Frenkel and charge-transfer mixing as superexchange: the molecular pair and the stack

In a stack of identical molecules, a Frenkel exciton can pass to a neighbour in two ways. The Coulomb interaction can move the excitation as a whole, or the electron and the hole can hop one after the other, with a charge-transfer (CT) state in between. The second way is a superexchange: the CT state lies higher in energy and enters as an intermediate state. Two molecules suffice to show it, and their four states can be solved in closed form.

The setting is a model stack of the PTCDA kind (perylenetetracarboxylic dianhydride). All its parameters are assumed, so the numbers below belong to the model and not to PTCDA.

1. States and conventions

Each molecule has one occupied and one unoccupied frontier orbital. Neighbouring molecules, and their orbitals with their phases, are copies of each other displaced by the stacking distance a. The molecules are rigid, and all states are spin singlets with one promoted electron. For molecules 1 and 2 there are four such states:

|1*⟩: electron and hole on molecule 1
|2*⟩: electron and hole on molecule 2
|1⁺2⁻⟩: hole on 1, electron on 2
|1⁻2⁺⟩: hole on 2, electron on 1

The first two are Frenkel states of energy E_F. The last two are CT states of energy

E_CT = IP − EA − P − C.  (1)

Here IP is the ionisation energy of a molecule and EA its electron affinity. P > 0 is the energy gained by polarisation of the surroundings when the two charges are far apart. C > 0 is the further energy gained when they are brought to neighbouring molecules. The gap is Δ = E_CT − E_F, and it is taken to be positive.

Three matrix elements, all real, connect the states. J moves a Frenkel excitation to the neighbour by the Coulomb interaction. tₑ moves the electron of an electron–hole pair to the neighbouring molecule, and tₕ moves the hole. The direct element between the two CT states would have to move both charges at once, and it is set to zero.

The sign of tₕ refers to the hole. Let β be the one-electron element that moves an electron between the occupied orbitals, with the term β b₂†b₁ in the Hamiltonian. Since b₂†b₁ = −b₁b₂†, and b₁ creates a hole on 1 while b₂† removes one from 2, the hole moves with tₕ = −β.

2. Hamiltonian of the pair

From |1*⟩, an electron hop leads to |1⁺2⁻⟩ and a hole hop leads to |1⁻2⁺⟩. From |2*⟩, the hole hop leads to |1⁺2⁻⟩ and the electron hop to |1⁻2⁺⟩. In the order |1*⟩, |2*⟩, |1⁺2⁻⟩, |1⁻2⁺⟩ the Hamiltonian has the rows

( E_F, J, tₑ, tₕ )
( J, E_F, tₕ, tₑ )
( tₑ, tₕ, E_CT, 0 )
( tₕ, tₑ, 0, E_CT ).  (2)

3. Elimination of the CT states

Let f₁ and f₂ be the Frenkel amplitudes of an eigenstate of energy E ≠ E_CT. The last two rows of the eigenvalue equation give the CT amplitudes

c(1⁺2⁻) = −(tₑf₁ + tₕf₂)/(E_CT − E),
c(1⁻2⁺) = −(tₕf₁ + tₑf₂)/(E_CT − E).  (3)

Inserted in the first two rows, they leave a problem for f₁ and f₂ alone, with

site energy: E_F − (tₑ² + tₕ²)/(E_CT − E),
coupling: J − 2tₑtₕ/(E_CT − E).  (4)

No approximation has been made. Each term can be read as a path:

- For E < E_CT, the site energy is lowered by the electron going out and back, tₑ², and by the hole going out and back, tₕ².
- The coupling gains tₑtₕ from the path on which the electron goes first and the hole follows.
- It gains another tₑtₕ from the path on which the hole goes first. The sum of the two paths is the factor 2.

If |J|, |tₑ| and |tₕ| are small compared with Δ, then for the two lower states E in the denominators may be replaced by E_F to leading order. The coupling becomes J + J_CT, with

J_CT = −2tₑtₕ/Δ,  (5)

and the site energy falls by (tₑ² + tₕ²)/Δ.

4. Closed solution

The two molecules are equivalent, so the eigenstates are even (s = +1) or odd (s = −1) combinations. The Frenkel combination (|1*⟩ + s|2*⟩)/√2 has the energy E_F + sJ. It couples to the CT combination (|1⁺2⁻⟩ + s|1⁻2⁺⟩)/√2 with the element V_s = tₑ + s tₕ. The problem of four states thus splits into two problems of two states. With Δ_s = E_CT − E_F − sJ > 0, the lower and the upper energy are

E_s = E_F + sJ − L_s,  E_s′ = E_CT + L_s,
L_s = ½[√(Δ_s² + 4V_s²) − Δ_s].  (6)

The lowering L_s obeys L_s(Δ_s + L_s) = V_s², or

L_s = V_s²/(Δ_s + L_s).  (7)

The denominator is E_CT − E_s, the one found in (4). For V_s ≠ 0 it is larger than Δ_s, so the estimate V_s²/Δ_s is too large.

The two lower energies can be written as those of two sites with one coupling. The site energy is half their sum, and the coupling is half the difference E₊ − E₋:

site energy: E_F − ½(L₊ + L₋),
coupling: J − ½(L₊ − L₋).  (8)

To leading order L_s is (tₑ + s tₕ)²/Δ. Half the sum of the two squares is tₑ² + tₕ², and half their difference is 2tₑtₕ. The closed solution therefore contains the site lowering (tₑ² + tₕ²)/Δ and the superexchange coupling (5) as its leading terms.

5. Numbers for the pair

The assumed energies are IP = 7.0 eV, EA = 2.5 eV, P = 1.1 eV, C = 0.9 eV and E_F = 2.0 eV. Equation (1) gives E_CT = 2.50 eV and hence Δ = 500 meV. The assumed couplings are tₑ = 60 meV, tₕ = 40 meV and J = 6 meV.

For the even states, V₊ = 100 meV and Δ₊ = 494 meV, and (6) gives L₊ = 19.5 meV. For the odd states, V₋ = 20.0 meV and Δ₋ = 506 meV, and L₋ = 0.789 meV. The electron and hole amplitudes add in the even state and partly cancel in the odd one.

The lower energies are E₊ = 1.9865 eV and E₋ = 1.9932 eV. With J alone the even state would lie above the odd one by 2J = 12.0 meV. With the CT states included it lies below by 6.69 meV. The superexchange has reversed the order.

Relation (7) can be checked on the even state. The distance E_CT − E₊ is 513 meV, and V₊² divided by it returns L₊ = 19.5 meV.

6. The absorption of the pair

Let the Frenkel states |1*⟩ and |2*⟩ have equal transition dipoles μ, as the displaced copies require, and let the CT states have none. The even Frenkel combination then has the dipole √2 μ, and the odd one has none. Absorption leads to the two even eigenstates, each in proportion to its Frenkel weight when the squared dipole is taken as the measure of strength.

By (3), the ratio of CT weight to Frenkel weight in the lower even state is V₊²/(Δ₊ + L₊)². With (7) this is L₊/(Δ₊ + L₊), so the Frenkel weights are

lower state: (Δ₊ + L₊)/(Δ₊ + 2L₊),
upper state: L₊/(Δ₊ + 2L₊).  (9)

In the model the lower line carries the fraction 0.963 of the strength and the upper one, at 2.519 eV, the fraction 0.0365. The upper state is mostly of CT character and borrows its strength from the Frenkel state.

The mean energy of the two lines, weighted with (9), follows at once. The lower line is displaced from E_F + J by −L₊ and the upper one by Δ₊ + L₊. The products of displacement and weight are equal and opposite, so the mean stays at E_F + J. The CT mixing lowers the main line and leaves the centre of gravity in place.

7. The general statement for the stack

Now take a long stack, closed to a ring of at least four molecules. The Frenkel coupling J acts between nearest neighbours, and CT states with nearest-neighbour separation are kept, all at the energy E_CT used for the pair. A hop from such a CT state leads either back to a Frenkel state or to a larger separation, which is left out. Hence the CT states that are kept are not coupled to each other.

Let fₙ be the Frenkel amplitude on molecule n. Elimination as in (3) gives the amplitude of the state with the hole on n and the electron on n ± 1:

cₙ^± = −(tₑfₙ + tₕfₙ±₁)/(E_CT − E).  (10)

Molecule n is reached from four CT states: two have the hole on n, and two have the electron on n. Their sum gives

E fₙ = [E_F − 2(tₑ² + tₕ²)/(E_CT − E)] fₙ + [J − 2tₑtₕ/(E_CT − E)] (fₙ₊₁ + fₙ₋₁).  (11)

Comparison with (4) shows what the second neighbour changes. The site lowering is doubled, because each molecule has two neighbours to which a charge can go out and back. The coupling is unchanged, because two given neighbours are still joined by the same two paths.

With fₙ proportional to exp(ikan), equation (11) becomes

E = E_F + 2J cos ka − V_k²/(E_CT − E),
V_k² = 2(tₑ² + tₕ² + 2tₑtₕ cos ka).  (12)

V_k² is the total squared element between the Frenkel exciton of wavevector k and the two CT states of the same k. Equation (12) is again quadratic in E. With Δ_k = E_CT − E_F − 2J cos ka > 0, the lower root is

E_k = E_F + 2J cos ka − ½[√(Δ_k² + 4V_k²) − Δ_k].  (13)

For |J|, |tₑ| and |tₕ| small compared with Δ, the leading terms are

E_k ≈ E_F − 2(tₑ² + tₕ²)/Δ + 2(J + J_CT) cos ka,  (14)

with J_CT from (5). This is the general statement: a red shift of the band centre by 2(tₑ² + tₕ²)/Δ, and a short-range coupling J_CT that adds to the Coulomb coupling J.

8. Pair and stack compared

To compare (13) with (14), the band is expanded in cosines of multiples of ka. Its site energy is the mean of E_k over 0 ≤ ka ≤ π, and its nearest-neighbour coupling is the mean of E_k cos ka over the same range. Subtraction of E_F and J leaves the parts due to the CT states. The model parameters give:

Site lowering
- pair, leading order: 10.4 meV; closed solution: 10.1 meV
- stack, leading order: 20.8 meV; closed solution: 19.9 meV

Superexchange coupling J_CT
- pair, leading order: −9.60 meV; closed solution: −9.34 meV
- stack, leading order: −9.60 meV; closed solution: −9.11 meV

Total coupling J + J_CT
- pair, leading order: −3.60 meV; closed solution: −3.34 meV
- stack, leading order: −3.60 meV; closed solution: −3.11 meV

For the site lowering and for J_CT, leading order and closed solution agree to better than a tenth. In the total coupling, the same absolute difference stands against a smaller number, since J and J_CT have opposite signs, and the relative difference is larger.

The band energies at ka = 0 and ka = π are 1.9740 eV and 1.9864 eV. As in the pair, the state in which all molecules are excited in phase lies below the one with alternating signs, although J is positive.

How do the CT states change the exciton band of the stack? The plot shows E_k − E_F across the band with J alone, from the closed solution (13) and from the leading order (14), for tₑ = 60 meV, tₕ = 40 meV, J = 6 meV and Δ = 500 meV. The CT states lower the whole band and reverse its slope, so that the energy rises from ka = 0 to ka = π; the leading order departs most from the closed solution at ka = 0, where it lies too low.

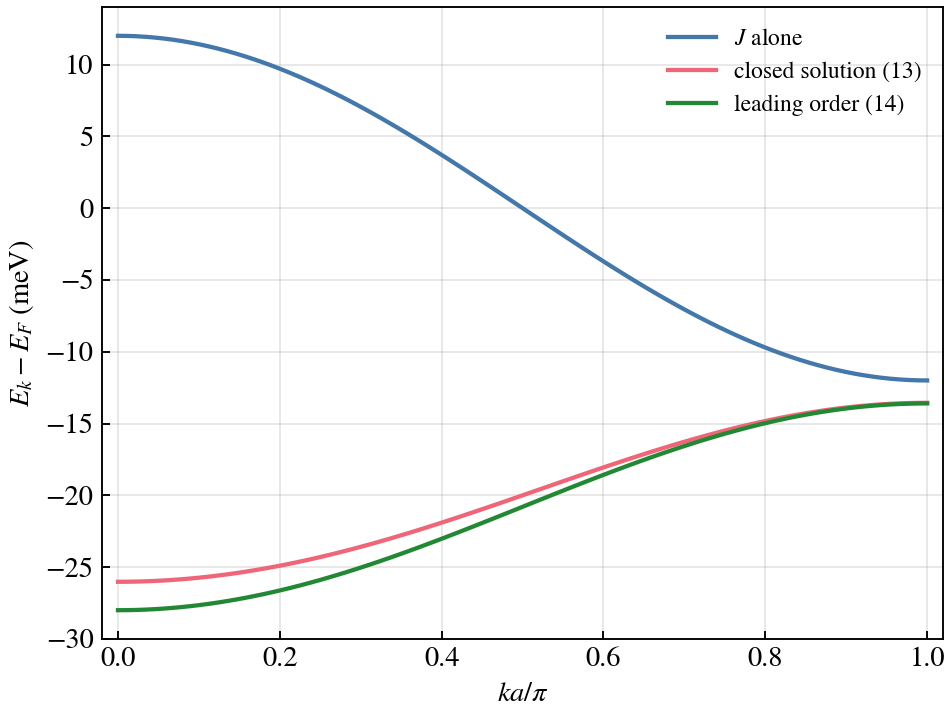

9. What the signs mean

For tₑtₕ > 0, J_CT is negative and favours the in-phase state. For tₑtₕ < 0 it is positive and favours the alternating one. In leading order a positive J is overcome when 2tₑtₕ > JΔ.

In leading order the site lowering does not depend on these signs, but the energy of the in-phase state does. At k = 0, equation (12) gives V₀² = 2(tₑ + tₕ)². If tₕ = −tₑ, which by section 1 means that the occupied and the unoccupied orbitals have equal one-electron transfer elements, the in-phase exciton is decoupled from the CT states. In (14) the red shift 4tₑ²/Δ is then cancelled by 2J_CT = +4tₑ²/Δ. A red shift of the band centre is therefore not by itself a red shift of the state that light reaches at k = 0.

The sign of J_CT has a meaning relative to that of J. Suppose the phase of the unoccupied orbital on molecule 2 of the pair is reversed. Then tₑ changes sign, tₕ does not, and J changes sign because |2*⟩ does. Both J and J_CT = −2tₑtₕ/Δ are reversed together, and the four energies stay as they were. The convention of displaced copies fixes this phase once for the whole stack, and with it the separate signs of J and J_CT.